# Light-lepton loop in the anomalous magnetic moment: expansion by regions

## Statement

A lepton of mass $m$ has the anomaly $a=(g-2)/2$. A second lepton of the same charge and of mass $m_l$ contributes to it through a vacuum-polarisation loop the amount

$$\Delta a=\left(\frac{\alpha}{\pi}\right)^2A_2^{(4)}(r),\qquad r=\frac{m_l}{m},\qquad L=\ln\frac{m}{m_l}.$$

The coefficient is

$$A_2^{(4)}=\frac{L}{3}-\frac{25}{36}+\frac{\pi^2}{4}\,r+(3-4L)\,r^2-\frac{5\pi^2}{4}\,r^3+R(r),\qquad |R|\le\frac{22\pi}{5}\,r^{7/2}. \tag{1}$$

The bound holds for every $r>0$, so (1) is an expansion for a light loop, $m_l\ll m$. Its terms belong to two regions of the Euclidean momentum $Q$ of the virtual photon:

- The **hard region**, $Q\sim m$, gives $L/3-25/36$.
- The **soft region**, $Q\sim m_l$, gives the terms in $r$ and $r^3$.
- Both regions contribute at order $r^2$. Each has a pole in the regulator, the poles cancel, and $(3-4L)r^2$ remains.

## Premises

**Conventions.** The theory is QED of two spin-½ leptons, taken at order $\alpha^2$, with $\hbar=c=1$ and metric $(+,-,-,-)$. Masses and charge are renormalised on shell. The vertex of the lepton of mass $m$ is $\gamma^\mu F_1(q^2)+i\sigma^{\mu\nu}q_\nu F_2(q^2)/(2m)$, and $a=F_2(0)$. A virtual photon of momentum $k$ has $Q^2=-k^2$. The symbol $\psi$ denotes $\Gamma'/\Gamma$.

**One-loop vacuum polarisation.** One insertion of the renormalised loop adds to the scalar factor $1/Q^2$ of the Feynman-gauge photon propagator the term $(\alpha/\pi)\,P(Q^2/m_l^2)/Q^2$, where

$$P(u)=2\int_0^1dy\;b\,\ln(1+bu),\qquad b=y(1-y). \tag{2}$$

The accompanying terms in $k^\mu k^\nu$ drop out of the on-shell vertex by the Ward identity.

**One-loop vertex.** If the factor $1/Q^2$ in the one-loop vertex is replaced by $1/(Q^2+\lambda^2)$, the anomaly is $(\alpha/\pi)K(\lambda^2)$, with

$$K(\lambda^2)=\int_0^1dx\,\frac{x^2(1-x)}{x^2+(1-x)\lambda^2/m^2}. \tag{3}$$

At $\lambda=0$ this gives Schwinger's value $K=1/2$.

**Diagram.** A loop in the external photon line vanishes at $q^2=0$ after charge renormalisation. A loop joined to three photons cancels between its two orientations by Furry's theorem. Loop corrections on the external lepton legs multiply $\gamma^\mu$ and do not enter $F_2$ at this order. Thus $A_2^{(4)}$ comes from the one-loop vertex with the loop (2) inserted in its virtual photon.

## Derivation

### 1. Reduction to one momentum integral

Partial fractions give

$$\ln\left(1+\frac{bQ^2}{m_l^2}\right)=\int_{m_l^2/b}^\infty\frac{d\lambda^2}{\lambda^2}\,\frac{Q^2}{Q^2+\lambda^2}. \tag{4}$$

By (2) and (4), $P/Q^2$ is a superposition of massive propagators $1/(Q^2+\lambda^2)$. The vertex is linear in the photon propagator, so each of them contributes according to (3):

$$A_2^{(4)}=2\int_0^1dy\;b\int_{m_l^2/b}^\infty\frac{d\lambda^2}{\lambda^2}\,K(\lambda^2).$$

With $t=x^2/(1-x)$ and $Q^2=m^2t$, the integrand of (3) equals $(1-x)\,Q^2/(Q^2+\lambda^2)$. All integrands are positive, so the integrations may be interchanged. The $\lambda^2$ integral is again (4), and the $y$ integral restores $P$:

$$A_2^{(4)}=\int_0^1dx\,(1-x)\,P\!\left(\frac{x^2}{(1-x)\,r^2}\right)=\int_0^\infty dt\;w(t)\,P\!\left(\frac{t}{r^2}\right). \tag{5}$$

The weight is $w=(1-x)\,dx/dt$. From $dt/dx=x(2-x)/(1-x)^2$ and $x=\tfrac12\left(\sqrt{t^2+4t}-t\right)$,

$$w(t)=\frac{(1-x)^3}{x(2-x)}=\frac12\left[\frac{t^2+4t+2}{\sqrt{t^2+4t}}-t-2\right].$$

For large $t$, $1-x\simeq1/t$ and $w\simeq t^{-3}$. For $t<4$ the binomial series gives

$$w(t)=\sum_{n\ge1}c_n\,t^{n/2-1},\qquad c_1=\frac12,\quad c_2=-1,\quad c_3=\frac{15}{16},\quad\dots \tag{6}$$

In (5) the two scales are separated into two factors: $w$ varies on the scale $Q\sim m$, and $P$ on the scale $Q\sim m_l$.

### 2. Moments of the two factors

In the variable $x$ the moments of $w$ are Euler beta integrals. For $-\tfrac12<\operatorname{Re}z<2$,

$$W(z)=\int_0^\infty dt\;t^z\,w(t)=\int_0^1dx\;x^{2z}(1-x)^{1-z}=\frac{\Gamma(1+2z)\,\Gamma(2-z)}{\Gamma(3+z)}. \tag{7}$$

The right side continues $W$ to other $z$. Integrating (6) term by term over $0<t<1$ shows that the pole part of $W$ at $z=-n/2$ is $c_n/(z+n/2)$.

For the moments of $P$, one integration by parts and Euler's reflection formula give, for $-1<\operatorname{Re}s<0$,

$$\int_0^\infty du\;u^{s-1}\ln(1+bu)=\frac{\pi\,b^{-s}}{s\sin\pi s}. \tag{8}$$

The remaining integral of $b^{1-s}$ over $y$ is a beta integral, so

$$M(s)=\int_0^\infty du\;u^{s-1}P(u)=\frac{2\pi}{s\sin\pi s}\,\frac{\Gamma(2-s)^2}{\Gamma(4-2s)}. \tag{9}$$

In the strip $-\tfrac12\le\operatorname{Re}s\le\tfrac74$ the continued function has poles at $s=0$ and $s=1$. At the first, $\psi(4)-\psi(2)=5/6$ gives

$$M(s)=\frac{1}{3s^2}+\frac{5}{9s}+O(1).$$

At the second, $\Gamma(1-\delta)^2/\Gamma(1-2\delta)=1+O(\delta^2)$ gives

$$M(1+\delta)=-\frac{2\pi}{(1+\delta)(1-2\delta)\sin\pi\delta}\,\frac{\Gamma(1-\delta)^2}{\Gamma(1-2\delta)}=-\frac2\delta-2+O(\delta). \tag{10}$$

By Stirling's formula, $M$ and $W$ each fall off along vertical lines as $e^{-\pi|\tau|}$ times a power of $|\tau|$, where $\tau$ is the imaginary part of the argument. The Mellin inversion theorem therefore applies:

$$P(u)=\frac{1}{2\pi i}\int_{\operatorname{Re}s=-1/2}ds\;u^{-s}M(s). \tag{11}$$

Here and below the line is traversed upwards. Moving it to the right adds minus the residues of the poles passed. Moving it to $\operatorname{Re}s=7/4$ yields

$$P(u)=\frac13\ln u-\frac59+\frac2u+O(u^{-7/4}). \tag{12}$$

### 3. The regions, and the proof that they add up

Introduce an analytic regulator $\delta$:

$$A(\delta)=\int_0^\infty dt\;t^\delta\,w(t)\,P(t/r^2),\qquad 0<\delta<\tfrac14 .$$

By dominated convergence, $A(\delta)\to A_2^{(4)}$ as $\delta\to0$. In each region the integrand is expanded in the quantity that is small there. Every term is then integrated over the whole range $0<t<\infty$ and defined by analytic continuation in $\delta$. An index on a term gives its power of $r$.

In the hard region, $t\sim1$, the argument $t/r^2$ is large. The factor $P$ is replaced by (12) and $w$ is kept whole. By (7),

$$H_0=\left(\frac{2L}{3}-\frac59\right)W(\delta)+\frac13W'(\delta),\qquad H_2=2r^2\,W(\delta-1). \tag{13}$$

In the soft region, $t=r^2u$ with $u\sim1$, the variable $t$ is small. The factor $w$ is replaced by (6) and $P$ is kept whole. By (9),

$$S_n=c_n\,r^{n+2\delta}\,M\!\left(\frac n2+\delta\right). \tag{14}$$

To prove that the sum of these terms counts nothing twice, insert (11) into $A(\delta)$. The double integral converges absolutely, and the $t$ integral is (7):

$$A(\delta)=\frac{1}{2\pi i}\int_{\operatorname{Re}s=-1/2}ds\;r^{2s}\,M(s)\,W(\delta-s).$$

Now move the line to $\operatorname{Re}s=7/4$. It passes two families of poles, which the regulator keeps apart.

- The poles of $M$ lie at $s=0$ and $s=1$. With the pole parts found in step 2, minus their residues are $H_0$ and $H_2$.
- The poles of $W(\delta-s)$ lie at $s=n/2+\delta$ with $n=1,2,3$. Their pole parts are $-c_n/(s-n/2-\delta)$, so minus their residues are $S_1$, $S_2$ and $S_3$.

Hence

$$A(\delta)=H_0+H_2+S_1+S_2+S_3+\frac{1}{2\pi i}\int_{\operatorname{Re}s=7/4}ds\;r^{2s}\,M(s)\,W(\delta-s). \tag{15}$$

Each term of either region is one residue and occurs once.

### 4. Hard terms

The term $H_0$ is finite at $\delta=0$. From (7), $W(0)=1/2$ and

$$W'(0)=\tfrac12\left[2\psi(1)-\psi(2)-\psi(3)\right]=-\tfrac54 .$$

Therefore

$$H_0\to\frac L3-\frac5{18}-\frac5{12}=\frac L3-\frac{25}{36}.$$

For $H_2$, the recurrence $\Gamma(z+1)=z\Gamma(z)$ gives

$$W(\delta-1)=\frac{(2-\delta)(1-\delta)}{2\delta\,(2\delta-1)(1+\delta)}\;\frac{\Gamma(1+2\delta)\,\Gamma(1-\delta)}{\Gamma(1+\delta)}=-\frac1\delta+\frac12+O(\delta),$$

because the ratio of gamma functions is $1+O(\delta^2)$. Thus

$$H_2=r^2\left(-\frac2\delta+1\right)+O(\delta). \tag{16}$$

This pole is an infrared one: it comes from the term $c_2$ of $w$, which adds $-2r^2t^{\delta-1}$ to the integrand at small $t$.

### 5. Soft terms

The odd terms are finite at $\delta=0$. With $\Gamma(\tfrac12)=\sqrt\pi$ and $\Gamma(\tfrac32)=\sqrt\pi/2$, equation (9) gives $M(\tfrac12)=\pi^2/2$ and $M(\tfrac32)=-4\pi^2/3$. By (14),

$$S_1\to\frac{\pi^2}{4}\,r,\qquad S_3\to-\frac{5\pi^2}{4}\,r^3 .$$

For $n=2$, equation (10) and $r^{2\delta}=1-2\delta L+O(\delta^2)$ give

$$S_2=r^2\left(\frac2\delta+2-4L\right)+O(\delta). \tag{17}$$

This pole is an ultraviolet one: it comes from the term $2/u$ of $P$ at large $u$. The poles of (16) and (17) cancel:

$$H_2+S_2\to(3-4L)\,r^2 .$$

The limit $\delta\to0$ of (15) now reproduces all the explicit terms of (1).

The linear term can also be written as a convergent integral over soft momenta. Since $2\int_0^1b\,dy=1/3$ and $2\int_0^1b\ln b\,dy=-5/9$,

$$P(u)-\frac13\ln u+\frac59=2\int_0^1dy\;b\,\ln\left(1+\frac1{bu}\right).$$

The substitution $u\to1/u$ in (8) shows that the Mellin transform of this difference converges for $0<\operatorname{Re}s<1$ and equals $M(s)$ there. Set $s=1/2$ and $u=\kappa^2$, where $\kappa=Q/m_l$. Using $\int_0^\infty d\kappa\,\ln[1+1/(b\kappa^2)]=\pi/\sqrt b$,

$$S_1=r\int_0^\infty d\kappa\left[P(\kappa^2)-\frac23\ln\kappa+\frac59\right]=2\pi r\int_0^1dy\,\sqrt{y(1-y)}=\frac{\pi^2}{4}\,r .$$

The integrand depends on $Q/m_l$ alone, is integrable at $\kappa=0$ and falls as $2/\kappa^2$. The linear term therefore comes from $Q\sim m_l$. It is odd in $m_l$, although $P$ depends on $m_l^2$, because the weight at small momentum is $w\,dt\simeq dQ/m$.

### 6. The remainder

At $\delta=0$ the last term of (15) is

$$R(r)=\frac{1}{2\pi i}\int_{\operatorname{Re}s=7/4}ds\;r^{2s}\,G(s),\qquad G(s)=M(s)\,W(-s).$$

The recurrence of the gamma function and the reflection formula, in the form $\Gamma(2-s)\Gamma(2+s)=\pi s(1-s^2)/\sin\pi s$, reduce the product to

$$G(s)=\frac{\pi^2\,(1+s)}{(1-2s)(3-2s)(2-s)\,\sin^2\pi s}. \tag{18}$$

On the line $s=7/4+i\tau$,

$$|\sin\pi s|^2=\tfrac12\cosh2\pi\tau,\qquad\left|\frac{1+s}{1-2s}\right|\le\frac{11}{10},\qquad|3-2s|\ge\frac12,\qquad|2-s|\ge\frac14 .$$

It follows that $|G|\le88\pi^2/(5\cosh2\pi\tau)$. The integral of $1/\cosh2\pi\tau$ over all real $\tau$ is $1/2$, so

$$|R|\le\frac{1}{2\pi}\cdot\frac{88\pi^2}{5}\cdot\frac12\;r^{7/2}=\frac{22\pi}{5}\,r^{7/2}.$$

This completes the proof of (1).

The leading part of $R$ comes from the triple pole of (18) at $s=2$. With $s=2+\eta$,

$$G=-\frac1{\eta^3}\left[1-\frac73\eta+\left(\frac{44}{9}+\frac{\pi^2}{3}\right)\eta^2+\dots\right],\qquad r^{2s}=r^4\left(1-2L\eta+2L^2\eta^2+\dots\right).$$

Moving the line to $\operatorname{Re}s=11/4$ gives, for $r\to0$,

$$R=r^4\left(2L^2+\frac{14}{3}L+\frac{44}{9}+\frac{\pi^2}{3}\right)+O(r^{11/2}). \tag{19}$$

All poles of (18) to the right of $s=3/2$ lie at integers. Consequently $r$ and $r^3$ are the only odd powers in the expansion.

## Numerical illustration: the electron loop in $a_\tau$

Take the tau as the external lepton and the electron in the loop, with the given mass ratio $m_\tau/m_e$ = 3477. Then $r$ = 2.876 × 10⁻⁴ and $L$ = 8.15393, and the terms of (1) are as follows.

| Term | Region | Value | Running sum |
|---|---|---|---|
| $L/3-25/36$ | hard | 2.023531 | 2.02353060 |
| $\pi^2r/4$ | soft | 7.0964 × 10⁻⁴ | 2.02424023 |
| $(3-4L)r^2$ | hard and soft | −2.450 × 10⁻⁶ | 2.02423778 |
| $-5\pi^2r^3/4$ | soft | −2.93 × 10⁻¹⁰ | 2.02423778 |

The linear soft term is the largest correction to the leading hard term. It exceeds the magnitude of the $r^2$ term by a factor of 290.

For a comparison with the unexpanded integral, integration by parts in (2) gives

$$P(u)=-\frac59+\frac{4}{3u}+\frac23\left(1-\frac2u\right)\sqrt{1+\frac4u}\;\operatorname{arsinh}\frac{\sqrt u}{2}.$$

Numerical quadrature of (5) with this function gives 2.02423778. It exceeds the last running sum by 1.2 × 10⁻¹², which lies within the bound 5.6 × 10⁻¹² of (1) and agrees with the value 1.2 × 10⁻¹² of the $r^4$ term in (19).

The plot below shows, as a function of $m/m_l$, the absolute error left when (1) is cut off after each order in $r$, with the remainder $R$ represented by its leading term (19); the vertical line marks $m_\tau/m_e$ = 3477. Over the whole range each added order lowers the error, and it does so the more strongly the lighter the loop lepton is. The error left after the $r^3$ term stays below the bound of (1).

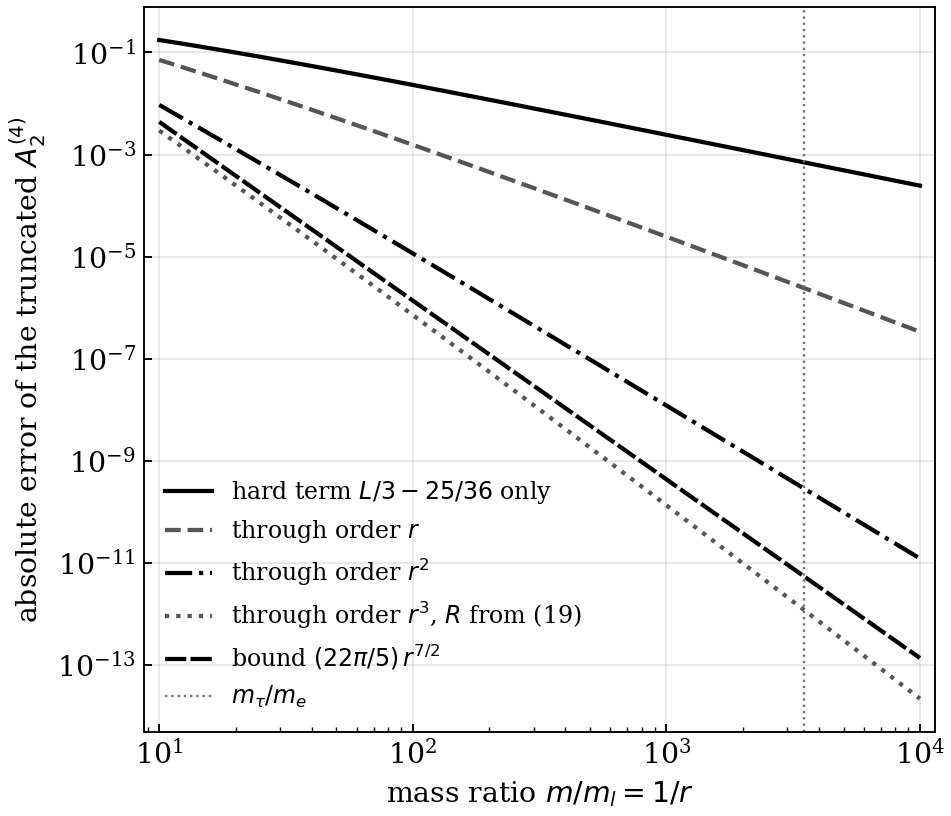

For the given mass ratio, $A_2^{(4)}$ = 2.024238. With $(\alpha/\pi)^2$ = 5.3955 × 10⁻⁶, the electron loop contributes $\Delta a_\tau$ = 1.0922 × 10⁻⁵.